\section*{Conventions}

I treat one open shell $l^n$ with $l\ge 1$, $N=4l+2$ spin-orbitals and $0\le n\le N$. Every operator stands for its matrix inside this configuration: there is no mixing with other configurations, no external field and no hyperfine interaction. Angular momenta are in units of $\hbar$, so $\zeta$ is an energy. The Hamiltonian is
\begin{equation}
H=E_0(n)+H_C+H_{so},\qquad
H_C=\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0 r_{ij}},\qquad
H_{so}=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i .
\end{equation}
The number $E_0(n)$ collects the one-electron energies and the interaction with closed shells. I hold the radial functions fixed, so $E_0$ and the Slater integrals $F^k$ stay put when $\zeta$ is varied. For the mean over all states I write
\begin{equation}
\langle O\rangle_n=\frac{\mathrm{Tr}\,O}{g},\qquad g=\binom{N}{n}.
\end{equation}

\section*{Problem 1: from levels to traces}

The levels $E_a$ of $l^n$ have angular momenta $J_a$. Express their $(2J+1)$-weighted mean $\bar E$ and variance $\sigma^2$ without diagonalising $H$.

\textbf{Solution.} $H$ is invariant under joint rotations of orbits and spins, so level $a$ contributes $2J_a+1$ equal eigenvalues. The weights add up to $g$. A trace is the sum of the eigenvalues, hence
\begin{equation}
\bar E=\frac{1}{g}\sum_a(2J_a+1)E_a=\langle H\rangle_n,\qquad
\sigma^2=\langle H^2\rangle_n-\langle H\rangle_n^2 .
\end{equation}
A trace has the same value in every basis. I may therefore evaluate both moments in whichever basis is convenient, for any ratio of $\zeta$ to the Coulomb integrals.

\section*{Problem 2: the terms linear in $\zeta$}

Show that $\langle H_{so}\rangle_n=0$ and $\langle H_CH_{so}\rangle_n=0$, and draw the consequences for $\bar E$ and $\sigma^2$.

\textbf{Solution.} I rotate the spins alone. Let $U_0=1$, and let $U_x,U_y,U_z$ be half-turns of all spins about the three axes. A half-turn about $x$ keeps $s_{ix}$ and reverses $s_{iy}$ and $s_{iz}$; the other two act correspondingly. Over the four operations each spin component appears twice with a plus sign and twice with a minus sign, so
\begin{equation}
\sum_{a}U_aH_{so}U_a^\dagger=0 .
\end{equation}
$H_C$ contains no spin and commutes with every $U_a$. For $p=0$ or $1$, cyclic invariance of the trace gives
\begin{equation}
\mathrm{Tr}\,(H_C^{\,p}H_{so})
=\frac14\,\mathrm{Tr}\Big(H_C^{\,p}\sum_aU_aH_{so}U_a^\dagger\Big)=0 .
\end{equation}
The case $p=0$ removes $\zeta$ from the mean, and $p=1$ removes the cross term from the variance:
\begin{equation}
\bar E=E_0(n)+\langle H_C\rangle_n,\qquad
\sigma^2=\sigma_C^2+\sigma_{so}^2,
\end{equation}
with $\sigma_C^2=\langle H_C^2\rangle_n-\langle H_C\rangle_n^2$ and $\sigma_{so}^2=\langle H_{so}^2\rangle_n$.

\section*{Problem 3: the spin-orbit variance}

Find $\sigma_{so}^2$ for every $n$ from the case of one electron.

\textbf{Solution.} First I need the dependence of a mean on $n$. In a determinant, the expectation value of a $k$-body operator is a sum over the sets of $k$ occupied spin-orbitals. A given set is occupied in the fraction
\begin{equation}
\binom{N-k}{n-k}\Big/\binom{N}{n}=\frac{n(n-1)\cdots(n-k+1)}{N(N-1)\cdots(N-k+1)}
\end{equation}
of all determinants. The mean of a $k$-body operator is thus a fixed number times a polynomial of degree $k$ in $n$.

$H_{so}^2$ has one-body and two-body parts, so $\sigma_{so}^2$ is a polynomial of degree at most 2. It vanishes at $n=0$. At $n=N$ there is a single state, and its $H_{so}$ equals its mean, which is zero. Therefore $\sigma_{so}^2=c\,n(N-n)$.

One electron fixes $c$. The level $j=l+\frac12$ has energy $\frac{l}{2}\zeta$ and weight $2l+2$; the level $j=l-\frac12$ has energy $-\frac{l+1}{2}\zeta$ and weight $2l$. The mean square is
\begin{equation}
\frac{(2l+2)\,l^2+2l\,(l+1)^2}{4(4l+2)}\,\zeta^2=\frac{l(l+1)}{4}\,\zeta^2=c\,(N-1).
\end{equation}
With $N-1=4l+1$ I obtain
\begin{equation}
\sigma_{so}^2=\frac{n(4l+2-n)\,l(l+1)}{4(4l+1)}\,\zeta^2 .
\end{equation}

\section*{Problem 4: how the Coulomb moments scale with $n$}

Reduce $\langle H_C\rangle_n$ and $\sigma_C^2(n)$ to their values for two electrons.

\textbf{Solution.} $H_C$ is a two-body operator, so the counting rule gives
\begin{equation}
\langle H_C\rangle_n=\frac{n(n-1)}{2}\,\langle H_C\rangle_2 .
\end{equation}
$H_C^2$ has two-, three- and four-body parts, and $\langle H_C\rangle_n^2$ has degree 4. Hence $\sigma_C^2(n)$ is a polynomial of degree at most 4, and I look for its zeros.

\begin{itemize}
\item At $n=0$ and $n=1$ there is no pair, so $H_C=0$.
\item At $n=N$ there is one state, so there is no spread.
\item At $n=N-1$ there is one hole. Its $4l+2$ states form the single term $L=l$, $S=\frac12$. $H_C$ commutes with $\mathbf L$ and $\mathbf S$, so it is constant there.
\end{itemize}
Four distinct zeros leave one factor, which the value at $n=2$ fixes:
\begin{equation}
\sigma_C^2(n)=\frac{n(n-1)(N-n)(N-n-1)}{2(N-2)(N-3)}\,\sigma_C^2(2).
\end{equation}

\section*{Problem 5: the pair moments of $d^2$}

Compute $\langle H_C\rangle_2$ and $\sigma_C^2(2)$ for $l=2$ in terms of $F^0$, $F^2$ and $F^4$.

\textbf{Solution.} The Slater--Condon energy of a term of $l^2$ is
\begin{equation}
E(L)=\sum_k F^k(-1)^L(2l+1)^2
\begin{pmatrix} l&k&l\\0&0&0\end{pmatrix}^{2}
\begin{Bmatrix} l&l&L\\ l&l&k\end{Bmatrix},
\end{equation}
where antisymmetry pairs even $L$ with $S=0$ and odd $L$ with $S=1$. For $l=2$ I write $E=F^0+aF^2+bF^4$:

\begin{center}
\begin{tabular}{lccc}
term & weight & $a$ & $b$\\ \hline
$^3F$ & 21 & $-8/49$ & $-1/49$\\
$^3P$ & 9 & $1/7$ & $-4/21$\\
$^1G$ & 9 & $4/49$ & $1/441$\\
$^1D$ & 5 & $-3/49$ & $4/49$\\
$^1S$ & 1 & $2/7$ & $2/7$
\end{tabular}
\end{center}

The weights $(2S+1)(2L+1)$ add up to 45. Both coefficients have the mean $-2/63$, so
\begin{equation}
\langle H_C\rangle_2=F^0-\frac{2}{63}\,(F^2+F^4).
\end{equation}
The weighted mean squares and mean product are
\begin{equation}
\overline{a^2}=\frac{62}{3^2\,7^3},\qquad
\overline{ab}=-\frac{8}{3^2\,7^3},\qquad
\overline{b^2}=\frac{278}{3^4\,7^3}.
\end{equation}
From each I subtract $(2/63)^2=28/(3^4\,7^3)$. The product enters the variance twice, and I find
\begin{equation}
\sigma_C^2(2)=\frac{10}{3^4\,7^3}\left[53\,(F^2)^2-20\,F^2F^4+25\,(F^4)^2\right].
\end{equation}

\section*{Problem 6: Sn$^{12+}$ level by level}

For the $4d^2$ configuration of Sn$^{12+}$, diagonalise $H$ at intermediate coupling and compare the moments of its levels with the trace results. Use a model ion with the assumed parameters $F^2=12$ eV, $F^4=8$ eV and $\zeta=0.6$ eV.

\textbf{Solution.} For two electrons I split
\begin{equation}
\sum_i\mathbf l_i\cdot\mathbf s_i=\tfrac12\,\mathbf L\cdot\mathbf S
+\tfrac12(\mathbf l_1-\mathbf l_2)\cdot(\mathbf s_1-\mathbf s_2).
\end{equation}
The second part is odd under exchange of the two spins, so it connects singlets with triplets. The first part supplies the diagonal elements $\frac{\zeta}{4}[J(J+1)-L(L+1)-S(S+1)]$. There is no element between $^3F_2$ and $^3P_2$.

The off-diagonal elements follow from the limit without Coulomb interaction. There the pairs $(\frac32)^2$, $\frac32\frac52$ and $(\frac52)^2$ have energies $-3\zeta$, $-\frac12\zeta$ and $2\zeta$, with $J=0,2$; $J=1,2,3,4$; and $J=0,2,4$. The determinants for $J=0$ and $J=4$ must be $-6\zeta^2$ and $-\zeta^2$, which gives the elements $\sqrt6\,\zeta$ and $\zeta$. For $J=2$, call the elements of $^1D$ with $^3F$ and $^3P$ $u\zeta$ and $v\zeta$. The sum of squared energies and the determinant require
\begin{equation}
u^2+v^2=\tfrac92,\qquad 2v^2-\tfrac12u^2=3,
\end{equation}
so $u^2=12/5$ and $v^2=21/10$. Phases of the basis states make all these elements positive. With the Coulomb energies restored, the blocks are
\begin{equation}
M_0=\begin{pmatrix}E(^3P)-\zeta&\sqrt6\,\zeta\\ \sqrt6\,\zeta&E(^1S)\end{pmatrix},\qquad
M_4=\begin{pmatrix}E(^3F)+\frac32\zeta&\zeta\\ \zeta&E(^1G)\end{pmatrix},
\end{equation}
\begin{equation}
M_2=\begin{pmatrix}E(^3F)-2\zeta&0&u\zeta\\0&E(^3P)+\frac12\zeta&v\zeta\\u\zeta&v\zeta&E(^1D)\end{pmatrix},
\end{equation}
while $J=1$ and $J=3$ have the single levels $E(^3P)-\frac12\zeta$ and $E(^3F)-\frac12\zeta$. Measured from $E_0+F^0$, the nine levels of the model are:

\begin{center}
\begin{tabular}{cl}
$J$ & energies (eV)\\ \hline
0 & $-0.744$, $6.049$\\
1 & $-0.110$\\
2 & $-3.583$, $-0.521$, $1.190$\\
3 & $-2.422$\\
4 & $-1.374$, $1.150$
\end{tabular}
\end{center}

Their weighted mean is $-0.6349$ eV, and $-\frac{2}{63}(F^2+F^4)$ is $-0.6349$ eV. Their weighted variance is $3.592$ eV$^2$, and $\sigma_C^2+\sigma_{so}^2$ is $3.592$ eV$^2$. The levels with $J=0$, 2 and 4 mix singlets and triplets, yet the two moments agree with the traces.

\section*{Problem 7: the sequence Sn$^{8+}$ to Sn$^{13+}$}

Give the centre of gravity and the width of $4d^n$ for the six ions. As a model, assume the parameters of Problem 6 for all of them.

\textbf{Solution.} Tin has $Z=50$, and the closed shells through $4p$ hold $36$ electrons. The ion Sn$^{q+}$ with its remaining electrons in $4d$ therefore has $n=14-q$, which runs from 6 for Sn$^{8+}$ to 1 for Sn$^{13+}$. For $l=2$ the results of Problems 3 to 5 become
\begin{equation}
\bar E=E_0(n)+\frac{n(n-1)}{2}F^0+\delta_n,\qquad
\delta_n=-\frac{n(n-1)}{63}\,(F^2+F^4),
\end{equation}
\begin{equation}
\sigma^2=\frac{n(n-1)(10-n)(9-n)}{112}\,\sigma_C^2(2)+\frac{n(10-n)}{6}\,\zeta^2 .
\end{equation}
The last column below is the spin-orbit share $\sigma_{so}^2/\sigma^2$.

\begin{center}
\begin{tabular}{lcccccc}
ion & $n$ & $\delta_n$ (eV) & $\sigma_C^2$ (eV$^2$) & $\sigma_{so}^2$ (eV$^2$) & $\sigma$ (eV) & share\\ \hline
Sn$^{13+}$ & 1 & 0 & 0 & $0.540$ & $0.735$ & 1\\
Sn$^{12+}$ & 2 & $-0.635$ & $2.63$ & $0.960$ & $1.90$ & $0.267$\\
Sn$^{11+}$ & 3 & $-1.90$ & $5.92$ & $1.26$ & $2.68$ & $0.175$\\
Sn$^{10+}$ & 4 & $-3.81$ & $8.46$ & $1.44$ & $3.15$ & $0.145$\\
Sn$^{9+}$ & 5 & $-6.35$ & $9.40$ & $1.50$ & $3.30$ & $0.138$\\
Sn$^{8+}$ & 6 & $-9.52$ & $8.46$ & $1.44$ & $3.15$ & $0.145$
\end{tabular}
\end{center}

Both variances are unchanged under $n\to10-n$. With common parameters, Sn$^{8+}$ and Sn$^{10+}$ thus have the same width, although their centres of gravity differ. For $n\ge2$ I divide the two variances:
\begin{equation}
\frac{\sigma_{so}^2}{\sigma_C^2}=\frac{56\,\zeta^2}{3\,(n-1)(9-n)\,\sigma_C^2(2)} .
\end{equation}
Since $(n-1)(9-n)=16-(n-5)^2$, the spin-orbit share is smallest at $n=5$, the half-filled shell of Sn$^{9+}$. At $n=1$ there is no Coulomb variance, and the whole width $\sqrt{3/2}\,\zeta$ of Sn$^{13+}$ comes from the spin-orbit interaction. Changing $\zeta$ in the model alters the widths through $\sigma_{so}^2$ and leaves all six centres of gravity where they are.

Only the width for $n=1$ rises from zero in a straight line; the others start at their Coulomb value $\sigma_C$ with zero slope and bend upwards. The curves give $\sigma$ of $4d^n$ against $\zeta$, with $F^2=12$ eV and $F^4=8$ eV held fixed, and the vertical line marks the model value $\zeta=0.6$ eV.

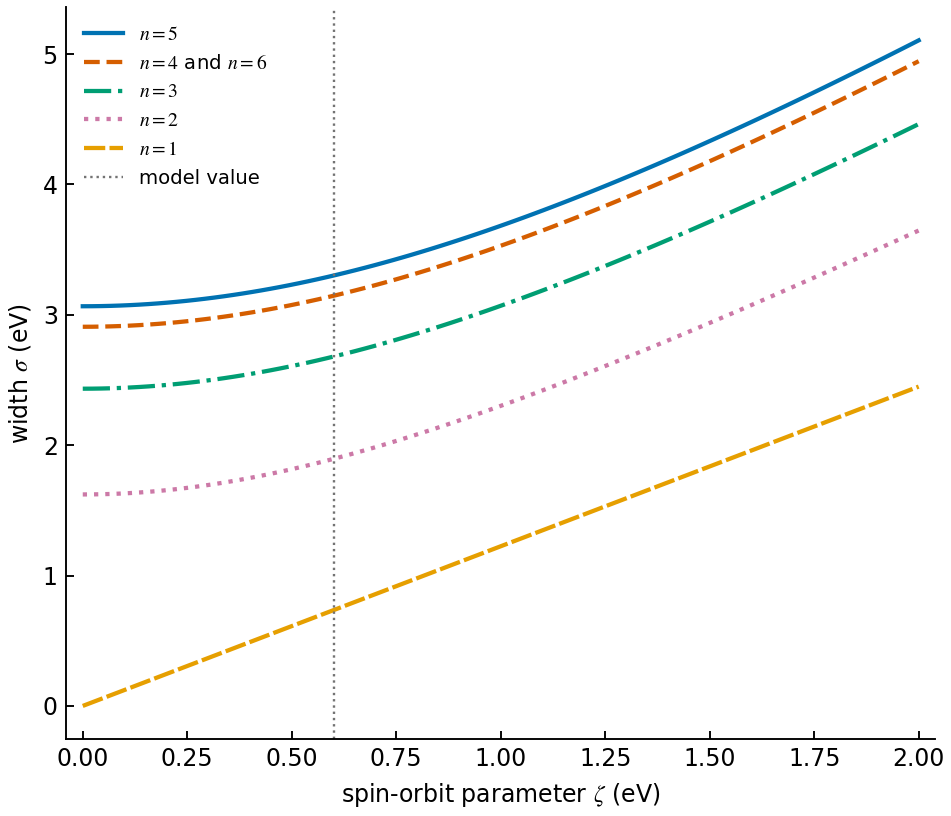

